# CCl₄ on a carbon hard mask: the footprint is not the excluded area

The first attempt below is **wrong**: it takes the area that a molecule covers for the area that it excludes, and so overestimates the uptake.

## The model

CCl₄ on a smooth carbon hard mask is in equilibrium with its ideal vapour at pressure $p$ and temperature $T$ = 300 K. We treat the molecules as classical hard discs that move in one plane without attraction. With an assumed diameter $d$ = 0.6 nm, the footprint $a=\pi d^2/4$ is 0.283 nm².

With $N$ molecules on an area $A$, the density is $n=N/A$. As $p\to0$ it follows Henry's law, $n=Hp$, with an assumed $H$ = 0.01 nm⁻² Pa⁻¹. The spreading pressure $\Pi$ is taken to obey the Volmer equation of state,

$$\Pi(A-Nb)=NkT, \tag{1}$$

where $k$ is Boltzmann's constant and $b$ is the excluded area per molecule. The coverage is $\theta=nb$. All numbers below belong to this model.

## The wrong attempt

**Step 1 (wrong).** Each molecule covers an area $a$, so set $b=a$.

**Step 2.** At constant temperature, the Gibbs adsorption equation for an ideal vapour is $d\Pi=nkT\,d\ln p$. Equation (1) gives $\Pi=(kT/b)\,\theta/(1-\theta)$, so

$$\frac{d\ln p}{d\theta}=\frac{1}{\theta(1-\theta)^2}=\frac1\theta+\frac1{1-\theta}+\frac1{(1-\theta)^2}.$$

**Step 3.** Integration gives

$$Kp=\frac{\theta}{1-\theta}\exp\left(\frac{\theta}{1-\theta}\right), \tag{2}$$

and Henry's law fixes the integration constant as $K=Hb$.

**Step 4.** With $x=\theta/(1-\theta)$, Eq. (2) reads $xe^x=Kp$. Its solution is $x=W(Kp)$, where $W$ is the principal branch of the Lambert function. Hence

$$n=\frac1b\,\frac{W(Hbp)}{1+W(Hbp)}. \tag{3}$$

At 100 Pa, the choice $b=a$ yields the **wrong answer** $n$ = 0.651 nm⁻².

## The symptom

Henry's law cannot expose the mistake, because Eq. (3) reduces to $n=Hp$ for any $b$. The next order in density does.

By Widom's insertion theorem, hard discs obey $n=HpP$. Here $P$ is the probability that an extra disc, placed at random, overlaps none of those present. Equation (2) predicts

$$P=(1-\theta)\exp\left(-\frac{\theta}{1-\theta}\right)=1-2bn+O(n^2). \tag{4}$$

With $b=a$, an isolated molecule therefore blocks an area $2a$ = 0.565 nm² against a newcomer.

Geometry gives a different answer. Two discs overlap when their centres are closer than $d$, so each molecule bars the newcomer's centre from a circle of **radius** $d$. Its area is $\pi d^2=4a$ = 1.13 nm². Overlaps between such circles involve two adsorbed molecules and enter at order $n^2$, so

$$P=1-4an+O(n^2). \tag{5}$$

The attempt has lost half of the blocked area.

## The faulty line

The fault is Step 1, $b=a$. The footprint measures the surface under one molecule, whereas $b$ measures the area lost to molecular centres through pair exclusion. Steps 2 to 4 hold for any $b$ and can be kept.

## The mended derivation

Fix $b$ from the virial expansion, $\Pi/(nkT)=1+B_2n+O(n^2)$. The pair potential $u(r)$ is infinite for centre distances $r<d$ and zero beyond, so

$$B_2=\frac12\int_0^\infty\left(1-e^{-u(r)/kT}\right)2\pi r\,dr=\frac{\pi d^2}{2}.$$

The factor $1/2$ counts each pair once, sharing the area $4a$ between its two partners. Equation (1) expands as $\Pi/(nkT)=1+bn+O(n^2)$, and matching the two series gives

$$\boxed{b=\frac{\pi d^2}{2}=2a.}$$

Equation (4) now agrees with Eq. (5). Steps 2 and 3 give the mended isotherm,

$$\boxed{Kp=\frac{\theta}{1-\theta}\exp\left(\frac{\theta}{1-\theta}\right),\qquad \theta=2an,\quad K=2aH.}$$

For our layer, $b$ = 0.565 nm² and $K$ = 0.00565 Pa⁻¹. This choice matches hard discs through the second virial coefficient; beyond that order, Eq. (1) is a premise of the model.

Compare a Langmuir layer with the same Henry constant and the same capacity $1/b$. Its coverage obeys $\theta_L/(1-\theta_L)=Kp$. For $p>0$, the relation $xe^x=Kp$ implies $x<Kp$, and therefore $\theta<\theta_L$: the mobile layer fills more slowly as the pressure rises.

## The size of the error

The table uses Eq. (3) with both values of $b$, and the Langmuir layer with capacity $1/(2a)$. Densities are in nm⁻².

| $p$ (Pa) | Wrong, $b=a$ | Mended, $b=2a$ | Overestimate (%) | Langmuir |
|---|---|---|---|---|
| 10 | 0.0947 | 0.0900 | 5.2 | 0.0946 |
| 30 | 0.257 | 0.226 | 13.8 | 0.256 |
| 100 | 0.651 | 0.491 | 32.5 | 0.639 |
| 300 | 1.19 | 0.774 | 54.2 | 1.11 |

At low pressure, Eq. (4) gives $n=Hp\,[1-2bHp+O(p^2)]$, so the relative overestimate starts as $2aHp$. The Langmuir layer has $n/(Hp)=1-2an$, which equals the wrong attempt to first order. The slip thus erases the leading difference between the mobile and Langmuir layers, and in every row it even reverses their order.

The pressure $p$ runs from zero to 300 Pa in the plot of the three isotherms, with $T$ = 300 K, $d$ = 0.6 nm and $H$ = 0.01 nm⁻² Pa⁻¹ held fixed. All three start with the same Henry slope, but the mended isotherm soon falls well below the Langmuir curve, whereas the wrong one stays slightly above it.

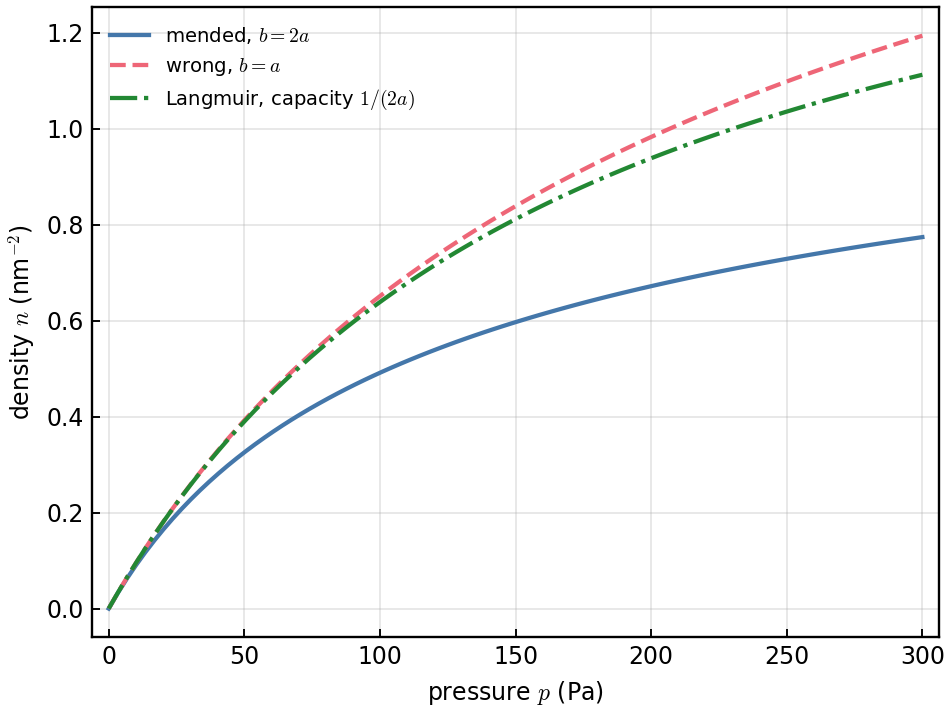

The error carries over to a pressure set point. For a target density of 0.5 nm⁻², Eq. (2) with $b=a$ calls for 68.7 Pa, while the mended isotherm requires 103 Pa. The wrong set point is 34 % too low, and at that pressure the mended layer holds 0.398 nm⁻².